\appendix
\section{Response of the number of precipitated graphene layers to the process conditions}

\subsection{Carbon balance}

A metal film of thickness $h$ is saturated with carbon at a temperature $T_1$ and cooled to $T_2<T_1$. We take the following premises. The film keeps its dimensions, forms no carbide and exchanges no carbon with the gas or the substrate while cooling. It stays in equilibrium with the precipitate, so the dissolved carbon is uniform and its number per volume equals the solubility $c(T)$, taken to be independent of the number of layers. All excess carbon leaves at one face as graphene with $s$ atoms per area and layer.

Let $m$ be the mean number of layers formed during cooling; it need not be an integer. Conservation of carbon per unit area reads $h\,c(T_1)=h\,c(T_2)+s\,m$, so that
\begin{equation}
m=\frac{h\,[c(T_1)-c(T_2)]}{s}.
\label{eq:layers}
\end{equation}
A honeycomb lattice of lattice constant $a$ has two atoms in a cell of area $\sqrt{3}a^2/2$, which gives $s=4/(\sqrt{3}a^2)$. For the solubility we adopt
\begin{equation}
c(T)=c_0\,e^{-b},\qquad b=\frac{H}{k_BT},
\label{eq:sol}
\end{equation}
with a constant prefactor $c_0$, a constant heat of solution $H>0$ per atom, and Boltzmann's constant $k_B$. Write $b_1$ and $b_2$ for the values of $b$ at $T_1$ and $T_2$. The fraction of the carbon that stays dissolved is $r=c(T_2)/c(T_1)=e^{b_1-b_2}<1$, and $m=h\,c(T_1)(1-r)/s$.

\subsection{Question}

A cobalt film with $h=200$~nm is saturated at $T_1=1200$~K and cooled to $T_2=900$~K. Represent it by a model metal with the assumed values $c_0=100$~nm$^{-3}$ and $H=0.5$~eV, and the graphene by a honeycomb layer with an assumed $a=0.25$~nm. All numerical results below are those of this model. How does $m$ respond to each of the following changes, made one at a time?
\begin{itemize}
\item[(a)] The thickness is doubled.
\item[(b)] The film is saturated at a temperature higher by $\Delta T=50$~K.
\item[(c)] The cooling ends at a temperature lower by the same $\Delta T$.
\item[(d)] $H$ becomes $(1+\epsilon)H$, with $\epsilon=0.1$, at fixed $c_0$.
\item[(e)] $H$ rises by the same amount at fixed $c(T_1)$.
\item[(f)] The film starts with a fraction $f=0.8$ of its saturation content.
\end{itemize}

\subsection{Prediction by reasoning}

(a) The carbon reservoir is proportional to $h$, so $m$ doubles.

(b, c) Both changes widen the temperature interval and raise $m$. Equation~\eqref{eq:sol} gives
\begin{equation}
\frac{dc}{dT}=\frac{b\,c}{T},\qquad
\frac{d^2c}{dT^2}=\frac{b(b-2)\,c}{T^2},
\end{equation}
so the solubility is convex for $b>2$, a condition met at all temperatures of the question. An extension at the hot end therefore yields more than an equal extension at the cold end. To first order,
\begin{equation}
\left(\frac{\delta m}{m}\right)_{\rm b}=\frac{b_1}{1-r}\,\frac{\Delta T}{T_1},\qquad
\left(\frac{\delta m}{m}\right)_{\rm c}=\frac{r\,b_2}{1-r}\,\frac{\Delta T}{T_2}.
\label{eq:temp}
\end{equation}
By convexity the first expression underestimates the gain and the second overestimates it. Further cooling can release no more than the carbon still dissolved, which bounds the relative gain from lowering $T_2$ by $r/(1-r)$.

(d) At fixed $c_0$ both solubilities fall, and
\begin{equation}
\left(\frac{\delta m}{m}\right)_{\rm d}=-\frac{b_1-r\,b_2}{1-r}\,\epsilon .
\label{eq:heatd}
\end{equation}
Since $b\,e^{-b}$ decreases for $b>1$, we have $b_1>r\,b_2$, and $m$ falls.

(e) At fixed $c(T_1)$ the initial content is unchanged, while the retained fraction drops from $r$ to $r^{1+\epsilon}$. The sign is thus opposite to that in (d):
\begin{equation}
\left(\frac{\delta m}{m}\right)_{\rm e}=\frac{r\,(b_2-b_1)}{1-r}\,\epsilon>0 .
\label{eq:heate}
\end{equation}

(f) Precipitation begins at the temperature $T_*$ where $c(T_*)=f\,c(T_1)$. For $f>r$, Eq.~\eqref{eq:layers} applies with $T_*$ in place of $T_1$, and
\begin{equation}
T_*=\frac{T_1}{1-(\ln f)/b_1},\qquad
\left(\frac{\delta m}{m}\right)_{\rm f}=-\frac{1-f}{1-r}.
\label{eq:under}
\end{equation}
The relative loss exceeds $1-f$ because the film retains as much carbon at $T_2$ as before, so the whole deficit is taken from the precipitate. For $f\le r$ no graphene forms.

\subsection{Calculation}

The reference case has $s=37.0$~nm$^{-2}$, $b_1=4.84$ and $b_2=6.45$. The solubilities are $c(T_1)=0.794$~nm$^{-3}$ and $c(T_2)=0.159$~nm$^{-3}$, so $r=0.200$ and $m=3.44$. The table compares the predictions of (a) and Eqs.~\eqref{eq:temp}--\eqref{eq:under} with Eq.~\eqref{eq:layers} evaluated for the changed parameters.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & Predicted (\%) & Recalculated (\%) & New $m$ \\
\hline
(a) $h$ doubled & $+100.0$ & $+100.0$ & $6.88$ \\
(b) $T_1$ raised & $+25.2$ & $+26.7$ & $4.36$ \\
(c) $T_2$ lowered & $+8.9$ & $+7.9$ & $3.71$ \\
(d) $H$ raised, $c_0$ fixed & $-44.3$ & $-36.1$ & $2.20$ \\
(e) $H$ raised, $c(T_1)$ fixed & $+4.0$ & $+3.7$ & $3.57$ \\
(f) undersaturated & $-25.0$ & $-25.0$ & $2.58$ \\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed. The two columns coincide in (a) and (f), where $m$ is linear in the changed parameter; in (d) and (e) the first-order formulas overestimate the size of the effect. The step at the hot end gains 3.4 times as much as the step at the cold end, and no lowering of $T_2$ can gain more than 24.9\%, which is less than the gain in (b). In (f) precipitation starts at $T_*=1147$~K.

The temperature step $\Delta T$ is varied in the figure, which compares the relative gains in (b) and (c) from Eq.~\eqref{eq:layers} with the first-order predictions of Eq.~\eqref{eq:temp}, for the reference temperatures $T_1=1200$~K and $T_2=900$~K and fixed $H=0.5$~eV. The gain at the hot end bends upward from its first-order line, whereas the gain at the cold end bends downward and stays below the bound $r/(1-r)=24.9$\%. The advantage of saturating at a higher temperature over cooling further therefore grows with the step throughout the range shown.

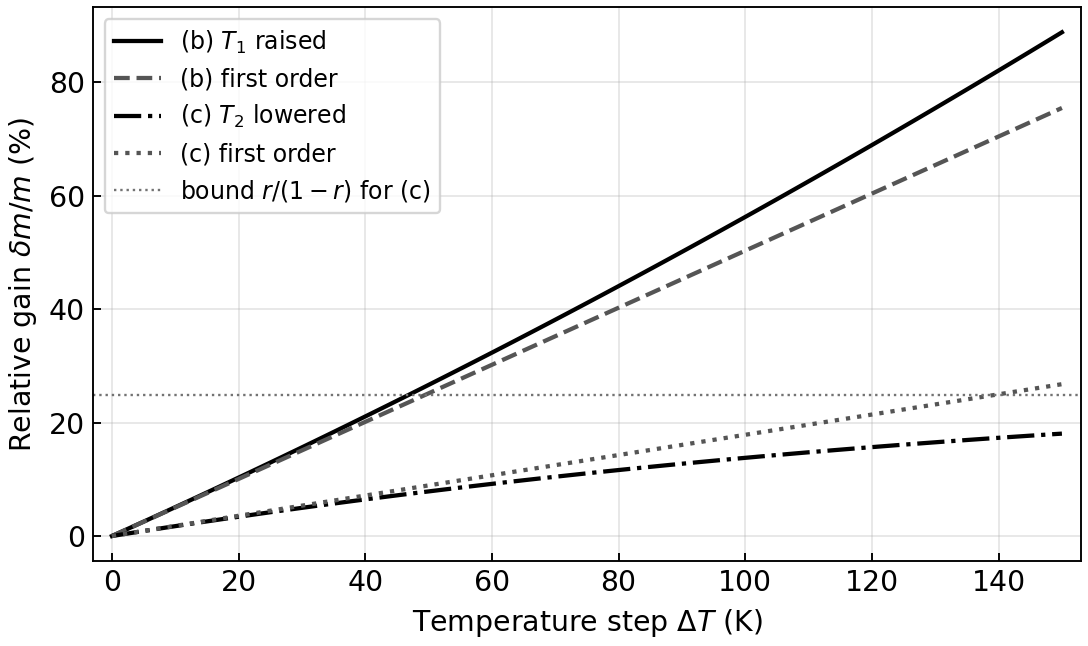

The thickness cancels from the relative responses (b)--(f). They therefore hold unchanged for the model film that yields a single layer on average under the reference conditions, whose thickness is $s/[c(T_1)-c(T_2)]=58.1$~nm.